\section{Shear-lag channelling rate on a compliant elastic underlayer}

A film under tension lies on a compliant layer that is bonded to a rigid base. A crack cuts through the film and runs along it as a channel. The energy released per unit area of new crack follows from the distance over which the underlayer lets the film relax. This section derives
\begin{equation}
G_{ss}=\frac{\sigma^2L}{E'},\qquad L=\sqrt{\frac{E'ht}{\mu}},
\label{eq:result}
\end{equation}
where $\sigma$ is the film stress before cracking, $h$ the film thickness, $E'$ the plane-strain modulus of the film, $t$ the underlayer thickness and $\mu$ the underlayer shear modulus.

\subsection{Premises and conventions}

The channel runs along $y$, the crack plane is $x=0$, and $z$ points upward from the base. The underlayer fills $0<z<t$ and the film fills $t<z<t+h$. Tensile stress is positive. The premises are as follows.

\begin{enumerate}
\item Film and underlayer are isotropic and linear elastic. Strains are small, and the interfaces stay bonded.
\item Before cracking, the film carries the uniform equal-biaxial stress $\sigma_{xx}=\sigma_{yy}=\sigma>0$ with $\sigma_{zz}=0$, and the underlayer is free of stress.
\item The crack cuts the whole film thickness and stops at the underlayer. Its faces are free of traction.
\item The film is laterally infinite and stays flat. Its displacement $u(x)$, measured from the uncracked state, is uniform through its thickness, and the film may thin freely, so that $\sigma_{zz}=0$ in it.
\item The underlayer deforms as a row of independent columns in simple shear. Its displacement is $u(x)\,z/t$ along $x$ and zero along $y$ and $z$, and its shear energy alone is counted.
\item The channel is long enough for its front to advance in a steady state: the fields around the front move with it unchanged. Far behind the front the fields do not depend on $y$, and there is no displacement along $y$.
\end{enumerate}

The rate $G_{ss}$ is the energy released per unit area of film crack. An advance $da$ of the front creates the crack area $h\,da$, counted once and not once for each face. The value is an average over the front through the film thickness.

\subsection{Stiffness of the relaxing film}

Far behind the front, the cracking adds the strain $\varepsilon_{xx}=u'(x)$ to the film and leaves $\varepsilon_{yy}$ unchanged. With Young's modulus $E$ and Poisson's ratio $\nu$ of the film, and with $\sigma_{zz}=0$, Hooke's law for the changes of stress reads
\begin{equation}
u'=\frac{\Delta\sigma_{xx}-\nu\,\Delta\sigma_{yy}}{E},\qquad
0=\frac{\Delta\sigma_{yy}-\nu\,\Delta\sigma_{xx}}{E}.
\end{equation}
The second relation gives $\Delta\sigma_{yy}=\nu\,\Delta\sigma_{xx}$. Insertion in the first gives
\begin{equation}
\Delta\sigma_{xx}=E'u',\qquad E'=\frac{E}{1-\nu^2}.
\end{equation}
The film stress normal to the crack is therefore
\begin{equation}
\sigma_{xx}(x)=\sigma+E'u'(x).
\label{eq:stress}
\end{equation}

\subsection{Shear-lag equation and its solution}

The shear strain in the underlayer is the derivative of $u(x)z/t$ with respect to $z$, which is $u/t$. The underlayer thus pulls the film back with the traction
\begin{equation}
\tau(x)=\frac{\mu\,u(x)}{t},
\label{eq:tau}
\end{equation}
directed against $u$. Consider a film element of length $dx$ and unit width along $y$. The difference of the normal forces on its two ends is $h\,d\sigma_{xx}$, and the underlayer exerts the force $-\tau\,dx$. Equilibrium requires
\begin{equation}
h\,\frac{d\sigma_{xx}}{dx}-\tau=0 .
\end{equation}
With \eqref{eq:stress} and \eqref{eq:tau} this becomes
\begin{equation}
E'h\,u''=\frac{\mu}{t}\,u
\qquad\Longrightarrow\qquad
u''=\frac{u}{L^2},\qquad L^2=\frac{E'ht}{\mu}.
\label{eq:ode}
\end{equation}

By reflection in the crack plane, $u(-x)=-u(x)$, so the side $x>0$ suffices. The general solution there is a sum of $e^{-x/L}$ and $e^{x/L}$. The film far from the crack is undisturbed, which removes the growing term and leaves $u=u_0e^{-x/L}$. The free crack face requires $\sigma_{xx}(0)=0$, hence
\begin{equation}
\sigma-\frac{E'u_0}{L}=0
\qquad\Longrightarrow\qquad
u_0=\frac{\sigma L}{E'} .
\end{equation}
The displacement and the stress for $x>0$ are
\begin{equation}
u(x)=\frac{\sigma L}{E'}\,e^{-x/L},\qquad
\sigma_{xx}(x)=\sigma\left(1-e^{-x/L}\right).
\label{eq:fields}
\end{equation}
The positive sign of $u$ means that the film retracts from the crack. The two faces move apart by the opening
\begin{equation}
\delta=2u_0=\frac{2\sigma L}{E'} .
\label{eq:opening}
\end{equation}

\subsection{Energy released by a steady advance}

Let $W_a$ be the elastic energy per unit length along $y$ far ahead of the front, where the film is uncracked, and $W_b$ the same quantity far behind it. When the front advances by $da$ in the steady state, its surrounding field is carried along unchanged. The net effect is to replace a slice of length $da$ of the first kind by a slice of the second kind. The base does not move, the free surfaces carry no traction, and $u$ vanishes far from the crack, so no external work is done. The energy balance is
\begin{equation}
G_{ss}\,h\,da=(W_a-W_b)\,da .
\label{eq:balance}
\end{equation}

The energy difference has a film part and an underlayer part. In the film, $\sigma_{xx}$ alone does work during the relaxation, because $\varepsilon_{yy}$ is unchanged and $\sigma_{zz}=0$. As the added strain grows from zero to $u'$, the stress is $\sigma$ plus $E'$ times the strain reached. The change of energy density is
\begin{equation}
\Delta w=\int_0^{u'}(\sigma+E'\varepsilon)\,d\varepsilon
=\sigma u'+\tfrac12E'u'^2 .
\end{equation}
Equation \eqref{eq:fields} gives $u'=-(\sigma/E')e^{-x/L}$. Integration over both sides of the crack yields
\begin{align}
\Delta W_{\rm film}
&=2h\int_0^\infty\frac{\sigma^2}{E'}\left(-e^{-x/L}+\tfrac12e^{-2x/L}\right)dx\nonumber\\
&=\frac{2h\sigma^2L}{E'}\left(-1+\tfrac14\right)
=-\frac{3}{2}\,\frac{h\sigma^2L}{E'} .
\end{align}

The underlayer stores the energy $\tfrac12\mu(u/t)^2$ per unit volume, or $\tfrac12\mu u^2/t$ per unit area of interface. Over both sides this amounts to
\begin{equation}
\Delta W_{\rm under}=2\int_0^\infty\frac{\mu u^2}{2t}\,dx
=\frac{\mu u_0^2L}{2t}
=\frac{\mu L^2}{t}\,\frac{\sigma^2L}{2E'^2}
=\frac12\,\frac{h\sigma^2L}{E'},
\end{equation}
where the last step uses $\mu L^2/t=E'h$ from \eqref{eq:ode}. One third of the energy given up by the film is thus stored in the underlayer. The sum is
\begin{equation}
W_b-W_a=-\frac{3}{2}\,\frac{h\sigma^2L}{E'}+\frac12\,\frac{h\sigma^2L}{E'}
=-\frac{h\sigma^2L}{E'} .
\end{equation}
Division of $W_a-W_b$ by $h$, as \eqref{eq:balance} demands, gives
\begin{equation}
G_{ss}=\frac{\sigma^2L}{E'}=\sigma^2\sqrt{\frac{ht}{E'\mu}} .
\label{eq:G}
\end{equation}

\subsection{The same rate from the crack opening}

The energy difference can also be found by unloading the crack faces slowly. Cut the film at $x=0$, but hold the faces with a tensile traction $p$ that falls from $\sigma$ to zero. The face condition becomes $\sigma-E'u_0/L=p$, so the opening at traction $p$ is
\begin{equation}
\delta(p)=\frac{2(\sigma-p)L}{E'} .
\end{equation}
The faces separate against the holding traction, and the body gives up the work $h\,p\,d\delta$ per unit length of channel in each step. The total, divided by $h$, is
\begin{equation}
G_{ss}=\int_0^{\delta}p\,d\delta
=\int_0^{\sigma}p\,\frac{2L}{E'}\,dp
=\frac{\sigma^2L}{E'}=\frac12\,\sigma\delta ,
\label{eq:half}
\end{equation}
with $\delta$ in the last form given by \eqref{eq:opening}. This agrees with the direct count of the energies.

\subsection{Conditions on the lengths}

Premises 4 and 5 set aside two energies: that of shear inside the film and that of stretching inside the underlayer. The solution itself shows when these are small.

In the film, equilibrium with a stress $\sigma_{xx}$ uniform through the thickness makes the shear stress fall linearly from $\tau$ at the interface to zero at the top. With the film shear modulus $\mu_f$, the corresponding energy per unit area is $\tau^2h/(6\mu_f)$. The underlayer stores $\tau^2t/(2\mu)$. Since $E'=2\mu_f/(1-\nu)$, the ratio of the two is
\begin{equation}
r_f=\frac{\mu h}{3\mu_ft}=\frac{2}{3(1-\nu)}\left(\frac hL\right)^2 .
\label{eq:rf}
\end{equation}

In the underlayer, the displacement $uz/t$ has the stretching strain $u'z/t$. The other two normal strains are zero, so the modulus is $M=2\mu(1-\nu_u)/(1-2\nu_u)$, where $\nu_u$ is Poisson's ratio of the underlayer. The stretching energy per unit area is $Mtu'^2/6$. Compared with the quadratic term $\tfrac12E'hu'^2$ of the film, it is
\begin{equation}
r_u=\frac{Mt}{3E'h}=\frac{2(1-\nu_u)}{3(1-2\nu_u)}\left(\frac tL\right)^2 .
\label{eq:ru}
\end{equation}
Both ratios are small when $L\gg h$ and $L\gg t$, provided that $\nu_u$ is not close to $1/2$, where the factor in \eqref{eq:ru} diverges.

These ratios compare energies at a given $x\neq0$. At $x=0$ the displacement jumps from $-u_0$ to $u_0$, and the independent columns assign no energy to the jump. The share of the underlayer's shear energy that the model places within the distance $t$ of the crack plane is
\begin{equation}
s=\frac{\int_0^te^{-2x/L}dx}{\int_0^\infty e^{-2x/L}dx}=1-e^{-2t/L},
\label{eq:share}
\end{equation}
which tends to zero with $t/L$. The definition of $L$ also gives
\begin{equation}
\frac Lh\,\frac Lt=\frac{E'}{\mu},
\end{equation}
so both length conditions can hold together only if the underlayer is compliant in the sense $\mu\ll E'$.

\subsection{Parallel channels}

The premise of an infinite film can be tested with a row of parallel channels at spacing $S$, whose fronts advance side by side. Between the cracks at $x=0$ and $x=S$, \eqref{eq:ode} still holds, and both faces are free. By symmetry $u=0$ midway, so that
\begin{equation}
u(x)=\frac{\sigma L}{E'}\,\frac{\sinh[(S/2-x)/L]}{\cosh[S/(2L)]} .
\end{equation}
Its derivative equals $-\sigma/E'$ at both faces, as required. The opening of each crack is twice $u(0)$, and it is again proportional to the traction removed. The argument that led to \eqref{eq:half} gives the rate for each channel,
\begin{equation}
G(S)=\frac{\sigma^2L}{E'}\tanh\frac{S}{2L} .
\label{eq:parallel}
\end{equation}
The hyperbolic tangent is below 1 and rises with $S$, so the neighbours lower the rate, and \eqref{eq:G} is recovered for $S\gg L$. For $S\ll L$ the rate tends to $\sigma^2S/(2E')$. This is the energy density $\sigma^2/(2E')$ released by complete relaxation along $x$, multiplied by the width $S$ of the strip that belongs to one crack.

The ratio $G(S)/G_{ss}$ is plotted against $S/L$ on logarithmic axes, together with its limits for small and large spacing; no other parameter enters in this form. The rate follows the line of complete relaxation for close channels and levels off at the value of an isolated channel for distant ones. The two limits cross at $S=2L$, where the rate is 0.762 of $G_{ss}$.

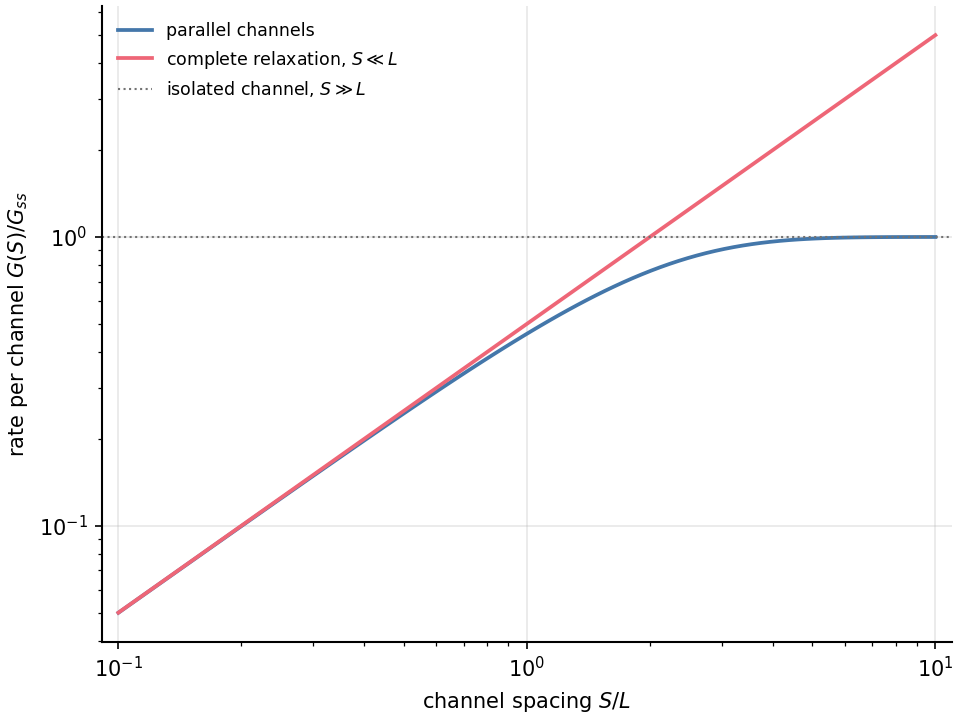

\subsection{Condition for growth}

Let $\Gamma$ be the fracture energy of the film per unit area of crack. Steady growth of an isolated channel requires $G_{ss}=\Gamma$. At given thicknesses, \eqref{eq:G} yields the critical stress
\begin{equation}
\sigma_c=\sqrt{\frac{\Gamma E'}{L}} .
\label{eq:sc}
\end{equation}
At given stress and underlayer thickness, squaring $\Gamma=\sigma^2\sqrt{ht/(E'\mu)}$ yields the critical film thickness
\begin{equation}
h_c=\frac{\Gamma^2E'\mu}{\sigma^4t} .
\label{eq:hc}
\end{equation}
A thicker underlayer lowers $h_c$ in inverse proportion to $t$, because at a given film thickness it increases $L$ and with it $G_{ss}$.

\subsection{Illustration: silicon nitride on polyimide on silicon}

Consider a model of a silicon nitride film of thickness $h=1~\mu$m on a polyimide underlayer of thickness $t=2~\mu$m, with the silicon substrate taken as the rigid base. The film stress is $\sigma=200$~MPa. The assumed film parameters are $E=200$~GPa, $\nu=0.25$ and $\Gamma=5$~J/m$^2$. The assumed underlayer parameters are $\mu=1$~GPa and $\nu_u=0.35$. The results below are those of this model.

The plane-strain modulus is $E'=213$~GPa, and \eqref{eq:ode} gives the relaxation length
\begin{equation}
L=\sqrt{\frac{E'ht}{\mu}}=20.7~\mu\mathrm{m}.
\end{equation}
Hence $L/h=20.7$ and $L/t=10.3$. The energy ratios \eqref{eq:rf} and \eqref{eq:ru} are $r_f=0.208\,\%$ and $r_u=1.35\,\%$, and the share \eqref{eq:share} is $s=17.6\,\%$.

The crack opens by $\delta=38.7$~nm, and the channelling rate is
\begin{equation}
G_{ss}=\frac{\sigma^2L}{E'}=3.87~\mathrm{J/m^2}.
\end{equation}
This is below the assumed $\Gamma$, so the model film does not channel at the given stress. Equation \eqref{eq:sc} places the critical stress at $\sigma_c=227$~MPa. If the stress is kept at $200$~MPa instead, \eqref{eq:hc} places the critical film thickness at $h_c=1.67~\mu$m.